# Coupled channels: log-derivative matrix, K matrix and S matrix

## 1. Coupled equations

Let $R\ge 0$ be a radial coordinate, either a collision distance or a hyperradius, measured outward from a hard wall. Let $\mu$ be the reduced mass and $E$ the total energy. The wave function is scaled by a power of the radius so that the radial kinetic energy is $-(\hbar^2/2\mu)\,d^2/dR^2$.

Premises:

1. The electronic and angular motion is expanded in $N$ orthonormal channel functions that do not depend on $R$ (a diabatic basis).
2. In this basis the rest of the Hamiltonian, spin-orbit coupling included, is a real symmetric matrix $V(R)$, bounded and piecewise continuous.
3. The wave function vanishes at the wall.

Projecting the Schrödinger equation on the channel functions gives, for the column $\psi$ of radial amplitudes,

$$\psi''=W\psi,\qquad W(R)=\frac{2\mu}{\hbar^2}\,[V(R)-E]=W^T .\tag{1}$$

A scalar added to a matrix multiplies the unit matrix. Collect $N$ independent solutions as the columns of a matrix $\Psi$ with $\Psi(0)=0$ and $\Psi'(0)=1$. This $\Psi$ is real, and each solution that vanishes at the wall is a combination of its columns. Formulas below are stated at radii and energies where the inverses in them exist.

## 2. Wronskian and log-derivative matrix

For two solution matrices define

$$\omega[\Phi_1,\Phi_2]=\Phi_1^T\Phi_2'-\Phi_1'^{\,T}\Phi_2 .$$

By (1), $\omega'=\Phi_1^T(W-W^T)\Phi_2=0$. At the wall $\omega[\Psi,\Psi]=0$, so it vanishes at every $R$.

The log-derivative matrix is $Y=\Psi'\Psi^{-1}$. It is unchanged by $\Psi\to\Psi C$ with constant invertible $C$, and $\psi'=Y\psi$ for each solution that vanishes at the wall. Differentiating with $(\Psi^{-1})'=-\Psi^{-1}\Psi'\Psi^{-1}$ gives the Riccati equation

$$Y'=W-Y^2 .\tag{2}$$

Its antisymmetric part is fixed by the Wronskian:

$$Y-Y^T=(\Psi^T)^{-1}\,\omega[\Psi,\Psi]\,\Psi^{-1}=0 .\tag{3}$$

$Y$ has poles where $\det\Psi=0$. The Wronskian is constant through them, so $Y$ is symmetric on both sides of a pole. The boundary condition is needed as well as $W=W^T$: for $W=0$, the solution $1+RM$ has $Y(0)=M$, and $M$ may be any matrix.

**Sectors.** Take $W$ constant in a sector of width $\ell$. An orthogonal $U$ gives $U^TWU=-\mathrm{diag}(q_n^2)$, with each $q_n$ real or imaginary. The columns of $U$ are the adiabatic states of the sector. In their basis the channels decouple, and the sine and cosine solutions relate the values at the inner (0) and outer (1) edge:

$$\tilde\psi_0'=-A\tilde\psi_0+B\tilde\psi_1,\qquad \tilde\psi_1'=-B\tilde\psi_0+A\tilde\psi_1,$$

with the real matrices $A=\mathrm{diag}(q_n\cot q_n\ell)$ and $B=\mathrm{diag}(q_n/\sin q_n\ell)$. Insert $\tilde\psi_0'=\tilde Y_0\tilde\psi_0$, where $\tilde Y=U^TYU$, and eliminate $\tilde\psi_0$:

$$\tilde Y_1=A-B\,(\tilde Y_0+A)^{-1}B .\tag{4}$$

In the first sector $\tilde\psi_0=0$, so $\tilde Y_1=A$. At a boundary $Y$ is continuous, so $\tilde Y\to O^T\tilde YO$ with the overlap matrix $O=U_{\rm old}^TU_{\rm new}$. These rotations carry the non-adiabatic coupling. Both (4) and the rotation take a symmetric matrix to a symmetric matrix.

## 3. K and S

From here on $R$ is the collision distance, and one premise is added:

4. The orbital angular momentum is zero, and $V=\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_N)$ for $R>a$.

First let all channels be open, with $k_n=\sqrt{2\mu(E-\varepsilon_n)}/\hbar$ and $k=\mathrm{diag}(k_n)$. Choose the diagonal reference solutions

$$s=k^{-1/2}\sin k(R-a),\qquad c=k^{-1/2}\cos k(R-a),$$

for which $cs'-c's=1$. Define $K$ by $\Psi C=s+cK$ for $R>a$. At $R=a$ this reads $\Psi C=k^{-1/2}K$ and $\Psi'C=k^{1/2}$, so

$$K=k^{1/2}\,Y(a)^{-1}\,k^{1/2} .\tag{5}$$

$K$ is real because $Y$ is real. Direct evaluation gives $\omega[s+cK,\,s+cK]=K^T-K$, and this equals $C^T\omega[\Psi,\Psi]\,C=0$. Hence $K$ is symmetric.

The travelling waves $f_\pm=c\pm is=k^{-1/2}e^{\pm ik(R-a)}$ carry the flux $\pm\hbar/\mu$ in each channel. In terms of them

$$s+cK=\frac{i}{2}\left[f_-(1-iK)-f_+(1+iK)\right].$$

Define $S$ by the solution $f_--f_+S$, so that $S_{fi}$ is the amplitude for the transition $i\to f$. Then

$$S=(1+iK)(1-iK)^{-1} .\tag{6}$$

By the spectral theorem $K=Q\,\mathrm{diag}(\tan\delta_n)\,Q^T$ with real orthogonal $Q$ and real eigenphases $\delta_n$. Thus $1-iK$ is invertible, and

$$S=Q\,\mathrm{diag}(e^{2i\delta_n})\,Q^T,\qquad S^\dagger S=1,\qquad S^T=S .\tag{7}$$

Measuring the phases from the wall instead of from $a$ replaces $S$ by $e^{-ika}Se^{-ika}$. This preserves unitarity, symmetry and each $|S_{fi}|$.

**Closed channels.** Split the channels into open (o) and closed (c). Decay at large $R$ requires $\psi_c'=-\kappa\psi_c$ at $a$, where $\kappa$ is diagonal with $\kappa_n=\sqrt{2\mu(\varepsilon_n-E)}/\hbar$. Eliminating $\psi_c$ from $\psi'=Y\psi$ leaves $\psi_o'=Y_{\rm eff}\psi_o$, with

$$Y_{\rm eff}=Y_{oo}-Y_{oc}\,(Y_{cc}+\kappa)^{-1}Y_{co} .\tag{8}$$

This matrix is real symmetric. Equations (5)–(7) therefore hold for the open channels with $Y_{\rm eff}$ in place of $Y$.

## 4. Detailed balance

The transition probability is $P_{i\to f}=|S_{fi}|^2$. Unitarity gives $\sum_fP_{i\to f}=1$, and symmetry gives $P_{i\to f}=P_{f\to i}$ at the same total energy. For $f\ne i$ the partial-wave formula gives the s-wave cross section $\sigma_{i\to f}=\pi P_{i\to f}/k_i^2$. Hence

$$k_i^2\,\sigma_{i\to f}=k_f^2\,\sigma_{f\to i} .\tag{9}$$

Let the relative velocities have a Maxwell distribution at temperature $T$. Averaging speed times cross section gives the rate coefficient

$$\gamma_{i\to f}=\frac{1}{h\,z}\int_{\max(\varepsilon_i,\varepsilon_f)}^\infty P_{i\to f}(E)\,e^{-(E-\varepsilon_i)/k_BT}\,dE,\qquad z=\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}.\tag{10}$$

The two directions share the lower limit and the probability, so

$$\frac{\gamma_{i\to f}}{\gamma_{f\to i}}=e^{-(\varepsilon_f-\varepsilon_i)/k_BT} .\tag{11}$$

If the levels consist of $g_i$ and $g_f$ equally populated channels, summing over final and averaging over initial channels multiplies the right side by $g_f/g_i$.

## 5. The smallest model: two channels, one sector

The model represents a fluorine atom meeting a structureless H₂ molecule, without rearrangement. Channel 1 is the lower spin-orbit level of the atom, with $\varepsilon_1=0$. Channel 2 is the excited level, with $\varepsilon_2=\Delta$. Each counts as one state. For $0<R<a$ assume a well of depth $D$ and a constant coupling $v>0$:

$$V=\begin{pmatrix}-D&v\\ v&\Delta-D\end{pmatrix}.$$

The adiabatic energies and states of the sector are

$$V_\pm=\frac{\Delta}{2}-D\pm\sqrt{\frac{\Delta^2}{4}+v^2},\qquad U=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix},\qquad \tan2\theta=\frac{2v}{\Delta},$$

with $0<\theta\le\pi/4$. The first column of $U$ belongs to $V_-$. With $q_\pm=\sqrt{2\mu(E-V_\pm)}/\hbar$, and diagonal entries in the order $-,+$,

$$\Psi=U\,\mathrm{diag}\!\left(\frac{\sin q_\pm R}{q_\pm}\right)U^T,\qquad Y=U\,\mathrm{diag}(q_\pm\cot q_\pm R)\,U^T .\tag{12}$$

This $Y$ is symmetric, as (3) requires. It satisfies (2) because $(q\cot qR)'=-q^2-(q\cot qR)^2$.

**K matrix.** Define the real lengths $r_\pm=\tan(q_\pm a)/q_\pm$. The matrix $G=Y(a)^{-1}$ has the elements

$$G_{11}=r_-\cos^2\theta+r_+\sin^2\theta,\qquad G_{22}=r_-\sin^2\theta+r_+\cos^2\theta,$$

$$G_{12}=G_{21}=\tfrac12(r_+-r_-)\sin2\theta .$$

For $E>\Delta$, equation (5) gives $K_{mn}=\sqrt{k_mk_n}\,G_{mn}$. Its trace and determinant are

$$t=k_1G_{11}+k_2G_{22},\qquad d=k_1k_2\,r_-r_+ .$$

**S matrix.** Since $\det(1-iK)=1-d-it$, equation (6) becomes

$$S=\frac{1}{1-d-it}\begin{pmatrix}1+d+i(K_{11}-K_{22})&2iK_{12}\\ 2iK_{12}&1+d-i(K_{11}-K_{22})\end{pmatrix}.\tag{13}$$

The symmetry is explicit. The columns are orthogonal by direct multiplication, and they have unit length because

$$(1-d)^2+t^2=(1+d)^2+(K_{11}-K_{22})^2+4K_{12}^2 .$$

Excitation and quenching have the common probability

$$P=\frac{k_1k_2\,(r_+-r_-)^2\sin^22\theta}{(1-d)^2+t^2} .\tag{14}$$

Three consequences follow.

- **Interference.** $P$ vanishes at an energy where $r_+=r_-$, although $v\neq0$. There $G$ is a multiple of the unit matrix, which the rotation by $\theta$ leaves diagonal.
- **Threshold.** As $E\to\Delta$ from above, $P/k_2\to k_1(r_+-r_-)^2\sin^22\theta/(1+k_1^2G_{11}^2)$. If $r_\pm$ are finite and unequal there, $\sigma_{1\to2}\propto k_2$ and $\sigma_{2\to1}\propto1/k_2$.
- **No splitting.** For $\Delta=0$ one has $k_1=k_2$ and $\theta=\pi/4$. Then $P=\sin^2(\delta_+-\delta_-)$ with $\tan\delta_\pm=k_1r_\pm$.

**Below threshold.** For $0<E<\Delta$, equation (8) leaves one open channel, with the real number

$$K=k_1\,\frac{G_{11}+\kappa_2\,r_-r_+}{1+\kappa_2G_{22}} .$$

Hence $|S|=1$ and all flux returns in channel 1. The same $S$ results from setting $k_2=i\kappa_2$ in the element $S_{11}$ of (13).

## 6. Numbers

The masses are 19 amu and 2 amu, so $\mu$ = 1.81 amu. The assumed model parameters are $\Delta$ = 50 meV, $D$ = 100 meV, $v$ = 20 meV and $a$ = 1 Å. All results below belong to this model.

The mixing angle is $\theta$ = 0.337 rad. The adiabatic energies are $V_-$ = −107 meV and $V_+$ = −43.0 meV. At $E$ = 80 meV:

| Quantities | First | Second |
|---|---|---|
| $k_1,\ k_2$ (Å⁻¹) | 8.322 | 5.096 |
| $q_-,\ q_+$ (Å⁻¹) | 12.724 | 10.319 |
| $r_-,\ r_+$ (Å) | 0.0125 | 0.121 |
| $K_{11},\ K_{22}$ | 0.2028 | 0.5543 |
| $t,\ d$ | 0.7572 | 0.0641 |

The off-diagonal element is $K_{12}$ = 0.2199, and (14) gives $P$ = 0.1334.

A second route uses neither $U$ nor any symmetry. Write (1) as a first-order system and exponentiate it:

$$\begin{pmatrix}\Psi(a)\\ \Psi'(a)\end{pmatrix}=\exp\left[a\begin{pmatrix}0&1\\W&0\end{pmatrix}\right]\begin{pmatrix}0\\1\end{pmatrix}.$$

This yields $Y_{12}(a)$ = −22.34 Å⁻¹ and $Y_{21}(a)$ = −22.34 Å⁻¹. Matching directly to $f_--f_+S$ gives $S=(y-i)^{-1}(y+i)$, where $y=k^{-1/2}Y(a)\,k^{-1/2}$.

| Element | Re, from (13) | Im, from (13) | Re, second route | Im, second route |
|---|---|---|---|---|
| $S_{11}$ | 0.8708 | 0.3290 | 0.8708 | 0.3290 |
| $S_{12}$ | -0.2297 | 0.2840 | -0.2297 | 0.2840 |
| $S_{21}$ | -0.2297 | 0.2840 | -0.2297 | 0.2840 |
| $S_{22}$ | 0.5035 | 0.7830 | 0.5035 | 0.7830 |

The elastic probability $|S_{11}|^2$ = 0.8666 and $P$ add to 1.

The cross sections are $\sigma_{1\to2}$ = 0.00605 Å² and $\sigma_{2\to1}$ = 0.0161 Å². Their ratio, 0.375, equals $k_2^2/k_1^2=(E-\Delta)/E$, as (9) requires.

The cross sections $\sigma_{1\to2}$ and $\sigma_{2\to1}$ from (14) are plotted against $E$, starting just above the threshold $\Delta$ = 50 meV, for $D$ = 100 meV, $v$ = 20 meV and $a$ = 1 Å. Towards threshold the excitation cross section vanishes as $k_2$, while the quenching cross section diverges as $1/k_2$. Both contain the same probability $P$, so their ratio is $(E-\Delta)/E$ throughout, and on the logarithmic axis the curves draw together as $E$ rises.

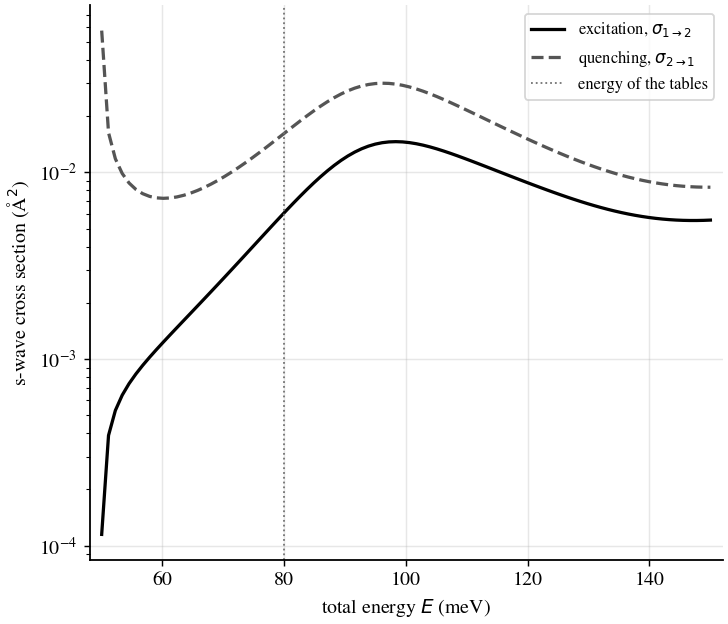

At $T$ = 300 K, inserting (14) in (10) gives the s-wave rate coefficients $\gamma_{1\to2}$ = 4.34 × 10⁻¹⁴ cm³/s and $\gamma_{2\to1}$ = 3.01 × 10⁻¹³ cm³/s. Their ratio is $e^{-\Delta/k_BT}$ = 0.145, as in (11).

## 7. The model and the general statement

**Eigenphases.** For two channels $Q$ in (7) is a rotation by an angle $\chi$, so

$$P=\sin^22\chi\,\sin^2(\delta_2-\delta_1),\qquad \sin^22\chi=\frac{4K_{12}^2}{(K_{11}-K_{22})^2+4K_{12}^2} .$$

At the energy of Section 6, $\delta_1$ = 0.0968 rad, $\delta_2$ = 0.583 rad and $\sin^22\chi$ = 0.610. These reproduce $P$ = 0.1334.

**Flux normalisation.** Without the factors $k^{-1/2}$ in $f_\pm$, the matrix of outgoing amplitudes is $\hat S=k^{-1/2}Sk^{1/2}$. In the model $\hat S_{21}/\hat S_{12}=k_1/k_2$ = 1.63. The symmetry in (7) is thus a property of amplitudes normalised to equal flux.

**Real basis.** Multiply one channel function by a phase, so that $V_{12}=ve^{i\varphi}$ and $V_{21}=ve^{-i\varphi}$. Then $S_{12}$ and $S_{21}$ acquire the same two factors. $S$ stays unitary, but $S_{12}=e^{2i\varphi}S_{21}$. The symmetry of $S$ refers to the real basis of premise 2.

**Number of channels.** For $N=2$, unitarity gives $|S_{11}|^2+|S_{21}|^2=1=|S_{11}|^2+|S_{12}|^2$, which already implies $P_{1\to2}=P_{2\to1}$. What symmetry adds in the model is the equality of the phases of $S_{12}$ and $S_{21}$. For $N=3$, the cyclic permutation $1\to2\to3\to1$ is a unitary matrix with $P_{1\to2}=1$ and $P_{2\to1}=0$. With three or more channels, unitarity therefore does not imply detailed balance, and (9) and (11) follow from $S=S^T$, that is, from real symmetric $W$ and the vanishing Wronskian.